\section*{From the ACFD formula to the Casimir--Polder coefficient}

The correlation energy of two non-overlapping fragments a distance $R$ apart contains an attraction $-C_6/R^6$. We derive it from the adiabatic-connection fluctuation-dissipation (ACFD) formula and express $C_6$ through the polarizabilities of the separate fragments. At each \textbf{Predict}, write down an answer before you read on.

\subsection*{Premises and conventions}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr ($a_0$) and energies in hartree ($E_h$).

\begin{enumerate}
\item The electrons are nonrelativistic, at zero temperature, and interact through the instantaneous kernel $v(\mathbf r,\mathbf r')=1/|\mathbf r-\mathbf r'|$. The nuclei are fixed. There is no magnetic field, and eigenstates are taken real.
\item The electrons of fragment $A$ are confined to one sphere and those of fragment $B$ to a second, disjoint sphere. Each sphere holds a fixed number of electrons, so the two groups can be treated as distinguishable. The vector $\mathbf R$ joins the centre of $A$ to that of $B$.
\item The density is held at $n=n_A+n_B$, the sum of the ground-state densities of the isolated fragments. For each interaction used below, a local potential exists that yields $n$ as the density of a nondegenerate ground state, and this potential depends smoothly on the coupling strength.
\end{enumerate}

Kernels multiply as operators, and $\mathrm{Tr}[fg]=\iint f(\mathbf r,\mathbf r')g(\mathbf r',\mathbf r)\,d\mathbf r\,d\mathbf r'$. A weak potential energy $\phi(\mathbf r)e^{ut}$ with $u>0$ changes the density by $(\chi\phi)(\mathbf r)e^{ut}$. First-order perturbation theory gives this response at imaginary frequency as
\begin{equation}\label{eq:chi}
\chi(\mathbf r,\mathbf r';iu)=-\sum_{k>0}\frac{2\omega_k}{\omega_k^2+u^2}\,\rho_k(\mathbf r)\rho_k(\mathbf r'),
\end{equation}
where $\omega_k>0$ are the excitation energies and $\rho_k(\mathbf r)=\langle0|\hat n(\mathbf r)|k\rangle$ the transition densities. The fluctuation operator is $\delta\hat n=\hat n-n$.

\subsection*{Step 1. Fluctuations from the response}

\textbf{Predict.} Integrate Eq.~\eqref{eq:chi} over $u$ from zero to infinity. Do the excitation energies survive?

\textbf{Answer.} They drop out, because $\int_0^\infty 2\omega\,du/(\omega^2+u^2)=\pi$ for every $\omega>0$. Completeness of the eigenstates turns the remaining sum into a ground-state average:
\begin{equation}\label{eq:fdt}
-\frac1\pi\int_0^\infty\chi(\mathbf r,\mathbf r';iu)\,du
=\sum_{k>0}\rho_k(\mathbf r)\rho_k(\mathbf r')
=\langle\delta\hat n(\mathbf r)\,\delta\hat n(\mathbf r')\rangle .
\end{equation}
This is the fluctuation-dissipation theorem at zero temperature.

\subsection*{Step 2. The ACFD formula along a general path}

For a symmetric kernel $g$, define the pair interaction
\begin{equation}\label{eq:V}
\hat V[g]=\frac12\iint g(\mathbf r,\mathbf r')\left[\hat n(\mathbf r)\hat n(\mathbf r')-\delta(\mathbf r-\mathbf r')\hat n(\mathbf r)\right]d\mathbf r\,d\mathbf r'.
\end{equation}
Let a kernel $v_s$ run from $v_0=0$ to $v_1=v$, while a local potential $U_s$ keeps the density at $n$. The system at $s=0$ is the Kohn--Sham system. With $\hat K$ the kinetic energy, the ground-state energy is $F_s+\int nU_s\,d\mathbf r$, where $F_s=\langle\hat K+\hat V[v_s]\rangle_s$.

Let a dot denote $d/ds$. By the Hellmann--Feynman theorem, the derivative of the ground-state energy is $\langle\hat V[\dot v_s]\rangle_s+\int n\dot U_s\,d\mathbf r$. Since $n$ is fixed, the potential terms cancel and $\dot F_s=\langle\hat V[\dot v_s]\rangle_s$.

The correlation energy is defined as $F_1$ minus the Kohn--Sham kinetic energy $F_0$ and minus the Hartree and exchange energy $\langle\hat V[v]\rangle_0$. Because $\hat V$ is linear in its kernel,
\begin{equation}
E_c=F_1-F_0-\langle\hat V[v]\rangle_0
=\int_0^1\left(\langle\hat V[\dot v_s]\rangle_s-\langle\hat V[\dot v_s]\rangle_0\right)ds .
\end{equation}

\textbf{Predict.} Insert $\hat n=n+\delta\hat n$ into Eq.~\eqref{eq:V}. Which terms remain in this difference?

\textbf{Answer.} The product $n(\mathbf r)n(\mathbf r')$ and the delta-function term are the same in both states and cancel. Terms linear in $\delta\hat n$ average to zero. The fluctuation term remains, and Eq.~\eqref{eq:fdt} converts it to
\begin{equation}\label{eq:path}
E_c=-\frac1{2\pi}\int_0^\infty du\int_0^1 ds\,\mathrm{Tr}\left[(\chi_s-\chi_0)\,\dot v_s\right].
\end{equation}
The straight path $v_\lambda=\lambda v$ gives the ACFD formula,
\begin{equation}\label{eq:acfd}
E_c=-\frac1{2\pi}\int_0^\infty du\int_0^1 d\lambda\,\mathrm{Tr}\left[(\chi_\lambda-\chi_0)\,v\right].
\end{equation}
The definition of $E_c$ refers to the two end points alone. Every path allowed by premise 3 therefore gives the same value as Eq.~\eqref{eq:acfd}.

\subsection*{Step 3. Isolating the coupling between the fragments}

Sort the arguments of each kernel by fragment. The Coulomb kernel splits into an internal part and a cross part,
\begin{equation}
v=v_{\mathrm{in}}+v_{\mathrm{cr}},\qquad
v_{\mathrm{in}}=\begin{pmatrix}v_{AA}&0\\0&v_{BB}\end{pmatrix},\qquad
v_{\mathrm{cr}}=\begin{pmatrix}0&w\\w^{T}&0\end{pmatrix},
\end{equation}
where $w(\mathbf r,\mathbf r')$ is $v$ with $\mathbf r$ in $A$ and $\mathbf r'$ in $B$. We want
\begin{equation}
\Delta E_c=E_c[n]-E_c[n_A]-E_c[n_B].
\end{equation}
Each Kohn--Sham orbital can be chosen to lie in one sphere, so the Kohn--Sham kinetic energy and the exchange energy are additive. The interaction energy at the fixed density is thus the classical electrostatic energy between the fragments plus $\Delta E_c$.

\textbf{Predict.} The straight path changes $v_{\mathrm{in}}$ and $v_{\mathrm{cr}}$ together. Which path separates off $E_c[n_A]+E_c[n_B]$?

\textbf{Answer.} Take two legs. First use $\lambda v_{\mathrm{in}}$ with $0\le\lambda\le1$. The fragments stay independent, the response is block diagonal, and Eq.~\eqref{eq:path} yields $E_c[n_A]+E_c[n_B]$.

Then use $v_{\mathrm{in}}+\mu v_{\mathrm{cr}}$ with $0\le\mu\le1$, and call the response on this leg $\chi^{(\mu)}$. The Kohn--Sham response $\chi_0$ is block diagonal, so $\mathrm{Tr}[\chi_0v_{\mathrm{cr}}]=0$. The second leg contributes
\begin{equation}\label{eq:leg}
\Delta E_c=-\frac1{2\pi}\int_0^\infty du\int_0^1 d\mu\,
\mathrm{Tr}\left[\chi^{(\mu)}_{AB}\,w^{T}+\chi^{(\mu)}_{BA}\,w\right].
\end{equation}
One factor of $w$ is explicit. To obtain $\Delta E_c$ to second order in $w$, we need the cross response to first order.

\subsection*{Step 4. The cross response}

Write $\hat n=n+\delta\hat n$ in each fragment. The repulsion between the two groups of electrons becomes a constant, two one-body terms, and the fluctuation coupling
\begin{equation}
\hat W=\iint\delta\hat n_A(\mathbf r)\,w(\mathbf r,\mathbf r')\,\delta\hat n_B(\mathbf r')\,d\mathbf r\,d\mathbf r'.
\end{equation}
The one-body terms are the static potentials that each mean electron density exerts on the other fragment.

\textbf{Predict.} How must the local potential change with $\mu$ to keep the density fixed to first order?

\textbf{Answer.} It must cancel these static potentials. The Hamiltonian is then, up to a constant,
\begin{equation}
\hat H(\mu)=\hat H_A+\hat H_B+\mu\hat W+O(w^2),
\end{equation}
where $\hat H_A$ and $\hat H_B$ describe the isolated, fully interacting fragments. To verify this, note that $\langle0|\delta\hat n|0\rangle=0$ in each fragment. Hence $\hat W$ takes the product ground state $|00\rangle$ into states $|ab\rangle$ in which both fragments are excited. The density operator of a single fragment cannot connect these states back to $|00\rangle$, so the density has no first-order change.

\textbf{Predict.} Apply a weak potential $\phi e^{ut}$ to $B$. What density change appears in $A$ at first order in $w$?

\textbf{Answer.} Without the coupling, the state remains a product: $A$ stays in its ground state and $B$ acquires the mean density change $\chi_B\phi e^{ut}$. Now treat $\mu\hat W$ with the Kubo formula, letting operators evolve without the coupling. Operators of $A$ commute with those of $B$, and averages in a product state factorize, so
\begin{equation}
\begin{split}
\delta n_A(\mathbf r,t)=-i\mu\int_{-\infty}^{t}dt'\iint
&\langle[\delta\hat n_A(\mathbf r,t),\delta\hat n_A(\mathbf r_1,t')]\rangle\\
&\times w(\mathbf r_1,\mathbf r_2)\,\langle\delta\hat n_B(\mathbf r_2,t')\rangle\,d\mathbf r_1\,d\mathbf r_2 .
\end{split}
\end{equation}
This is the Kubo response of the isolated fragment $A$ to the potential $\mu w\chi_B\phi e^{ut}$. The same argument holds with the fragments exchanged, which gives
\begin{equation}\label{eq:cross}
\chi^{(\mu)}_{AB}=\mu\,\chi_Aw\chi_B+O(w^2),\qquad
\chi^{(\mu)}_{BA}=\mu\,\chi_Bw^{T}\chi_A+O(w^2).
\end{equation}
Here $\chi_A$ and $\chi_B$ are the fully interacting responses of the isolated fragments, because the first leg has already switched on $v_{\mathrm{in}}$.

\subsection*{Step 5. The second-order energy}

\textbf{Predict.} Insert Eq.~\eqref{eq:cross} into Eq.~\eqref{eq:leg}. What prefactor results, and what is the sign of the energy?

\textbf{Answer.} The two traces are equal by cyclic invariance. Their factor 2 cancels against $\int_0^1\mu\,d\mu=1/2$. Each response vanishes outside its own fragment, so $w$ and $w^T$ may both be written as $v$. Thus $\Delta E_c=E^{(2)}+O(w^3)$, with
\begin{equation}\label{eq:E2}
E^{(2)}=-\frac1{2\pi}\int_0^\infty\mathrm{Tr}\left[\chi_A(iu)\,v\,\chi_B(iu)\,v\right]du .
\end{equation}
To find the sign, insert Eq.~\eqref{eq:chi} for each fragment. Partial fractions give
\begin{equation}\label{eq:int}
\int_0^\infty\frac{du}{(\omega_a^2+u^2)(\omega_b^2+u^2)}
=\frac{\pi}{2}\,\frac{\omega_a^{-1}-\omega_b^{-1}}{\omega_b^2-\omega_a^2}
=\frac{\pi}{2\omega_a\omega_b(\omega_a+\omega_b)},
\end{equation}
and the last form extends to $\omega_a=\omega_b$ by continuity. With $W_{ab}=\iint\rho_a(\mathbf r)w(\mathbf r,\mathbf r')\rho_b(\mathbf r')\,d\mathbf r\,d\mathbf r'$ we obtain
\begin{equation}\label{eq:sos}
E^{(2)}=-\sum_{a,b>0}\frac{W_{ab}^2}{\omega_a+\omega_b}.
\end{equation}
This is the second-order perturbation energy of $\hat W$, called the dispersion energy. It is negative as soon as one $W_{ab}$ is nonzero.

Consider a functional that is a single integral of a function of $n$ and its derivatives, with an integrand that vanishes in empty space. It is additive over disjoint regions and gives $\Delta E_c=0$. A functional that reproduces Eq.~\eqref{eq:E2} must therefore be nonlocal: it must couple the density in $A$ to the density in $B$.

\subsection*{Step 6. The dipole term}

Measure $\mathbf x$ from the centre of $A$ and $\mathbf y$ from the centre of $B$, so that $w=1/|\mathbf R+\mathbf y-\mathbf x|$. The spheres are disjoint, so $|\mathbf y-\mathbf x|<R$ and the expansion in powers of $1/R$ converges.

\textbf{Predict.} The expansion starts at $1/R$. Which is its first term that contributes to Eq.~\eqref{eq:E2}?

\textbf{Answer.} The electron number of each fragment is fixed, so every transition density integrates to zero. Any term independent of $\mathbf x$, or independent of $\mathbf y$, therefore drops out of $W_{ab}$. The first term containing both is the mixed part of the quadratic Taylor term. With repeated indices summed and $\mathbf e=\mathbf R/R$, it is
\begin{equation}\label{eq:T}
-x_iy_j\,\frac{\partial^2}{\partial R_i\,\partial R_j}\frac1R=x_iT_{ij}y_j,\qquad
T_{ij}=\frac{\delta_{ij}-3e_ie_j}{R^3}.
\end{equation}
The terms after it are of order $R^{-4}$.

A uniform field $\boldsymbol{\mathcal E}$ gives an electron the potential energy $\boldsymbol{\mathcal E}\cdot\mathbf x$ and induces the dipole $-\int\mathbf x\,\delta n\,d\mathbf x$. The polarizability tensor is therefore
\begin{equation}\label{eq:alpha}
\alpha_{ij}(iu)=-\iint x_i\,\chi(\mathbf x,\mathbf x';iu)\,x'_j\,d\mathbf x\,d\mathbf x'.
\end{equation}
Substitute Eq.~\eqref{eq:T} for both Coulomb kernels in Eq.~\eqref{eq:E2}. Each response is integrated against two coordinates and becomes $-\alpha$. The two minus signs cancel, leaving
\begin{equation}\label{eq:dip}
E^{(2)}=-\frac1{2\pi}\int_0^\infty\mathrm{tr}\left[\alpha_A(iu)\,T\,\alpha_B(iu)\,T\right]du+O(R^{-7}),
\end{equation}
where $\mathrm{tr}$ runs over the three Cartesian indices.

\subsection*{Step 7. The orientation average}

Let the two fragments take all orientations with uniform weight, independently of each other, at fixed $\mathbf R$. An overbar denotes this average.

\textbf{Predict.} How does the prefactor $1/(2\pi)$ turn into $3/\pi$?

\textbf{Answer.} The trace is linear in each polarizability, so each tensor can be averaged separately. An averaged tensor commutes with every rotation and is thus a multiple of the unit matrix. Rotations preserve the trace, which fixes the multiple as $\bar\alpha=\frac13\mathrm{tr}\,\alpha$. The eigenvalues of $T$ are $1/R^3$, $1/R^3$ and $-2/R^3$, so $\mathrm{tr}\,T^2=6/R^6$. The result is the Casimir--Polder formula,
\begin{equation}\label{eq:C6}
\overline{E^{(2)}}=-\frac{C_6}{R^6}+O(R^{-7}),\qquad
C_6=\frac3\pi\int_0^\infty\bar\alpha_A(iu)\,\bar\alpha_B(iu)\,du .
\end{equation}
It holds under premises 1 to 3, to second order in the coupling, for the leading power of $1/R$, and for independent uniform orientations.

\subsection*{Numerical illustration: a model of the N$_2$ dimer}

Represent each N$_2$ molecule by three harmonic point-dipole oscillators, one along the line through its nuclei ($\parallel$) and two perpendicular to it ($\perp$). An oscillator of type $p$ has static polarizability $a_p$ and frequency $\omega_p$, so that
\begin{equation}
\alpha_p(iu)=\frac{a_p\,\omega_p^2}{\omega_p^2+u^2},\qquad
\bar\alpha=\frac{\alpha_\parallel+2\alpha_\perp}{3}.
\end{equation}
We assume the round values $a_\parallel=$ 15 $a_0^3$, $a_\perp=$ 10 $a_0^3$, $\omega_\parallel=$ 0.6 $E_h$ and $\omega_\perp=$ 0.8 $E_h$. The numbers below belong to this model and are not data for the real molecule.

\textbf{Predict.} With what weights do the three kinds of oscillator pair enter $C_6$?

\textbf{Answer.} Squaring $\bar\alpha$ gives the weights $1/9$, $4/9$ and $4/9$. Equation~\eqref{eq:int} evaluates each integral:
\begin{equation}
C_6=\frac{C_{\parallel\parallel}+4C_{\parallel\perp}+4C_{\perp\perp}}{9},\qquad
C_{pq}=\frac3\pi\int_0^\infty\alpha_p\alpha_q\,du=\frac32\,a_pa_q\,\frac{\omega_p\omega_q}{\omega_p+\omega_q}.
\end{equation}
In units of $E_ha_0^6$, the pair coefficients are $C_{\parallel\parallel}=$ 101.25, $C_{\parallel\perp}=$ 77.14 and $C_{\perp\perp}=$ 60.00. Their weighted sum is $C_6=$ 72.2 $E_ha_0^6$. At $R=$ 20 $a_0$, which is 1.06 nm, the averaged energy $-C_6/R^6$ is −0.0307 meV.

\textbf{Predict.} How can this energy be checked without a frequency integral?

\textbf{Answer.} Compute the zero-point energy of the coupled oscillators. Put $\mathbf R$ along $z$ and each molecular axis along $x$, $y$ or $z$. The mean of a molecule's tensor over its three positions is $\bar\alpha$ times the unit matrix, so these nine arrangements reproduce the uniform average of Eq.~\eqref{eq:dip}.

In each arrangement the oscillators couple in three pairs, one per Cartesian direction, with $\tau=1/R^3$, $1/R^3$ and $-2/R^3$. Write each dipole as $\omega_p\sqrt{a_p}\,Q_p$, where $Q_p$ is an oscillator coordinate of unit mass. The squared normal-mode frequencies $\Omega_\pm^2$ of a pair are then the eigenvalues of
\begin{equation}
\begin{pmatrix}\omega_p^2&\tau\,\omega_p\omega_q\sqrt{a_pa_q}\\ \tau\,\omega_p\omega_q\sqrt{a_pa_q}&\omega_q^2\end{pmatrix},
\end{equation}
and its zero-point energy shifts by $\frac12(\Omega_++\Omega_--\omega_p-\omega_q)$. Summing over the three pairs and averaging over the nine arrangements gives −0.0307 meV. The ratio of this energy to $-C_6/R^6$ is 1.000002.

The distance $R$ is varied in the figure, which shows the zero-point energy shift times $-R^6$, at fixed $a_p$ and $\omega_p$, for the collinear, T-shaped, parallel and crossed arrangements (one, four, two and two of the nine). Each curve levels off at its own value, with the collinear arrangement attracting most strongly, and their weighted average approaches $C_6=$ 72.2 $E_ha_0^6$. At short distance the curves rise above these limits, because the normal modes include the higher orders in the dipole coupling that Eq.~\eqref{eq:C6} leaves out.

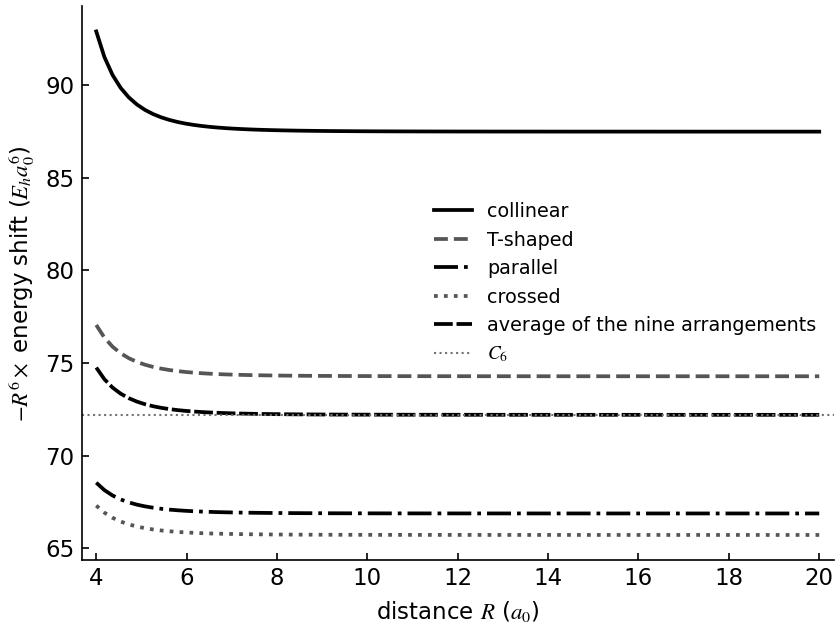

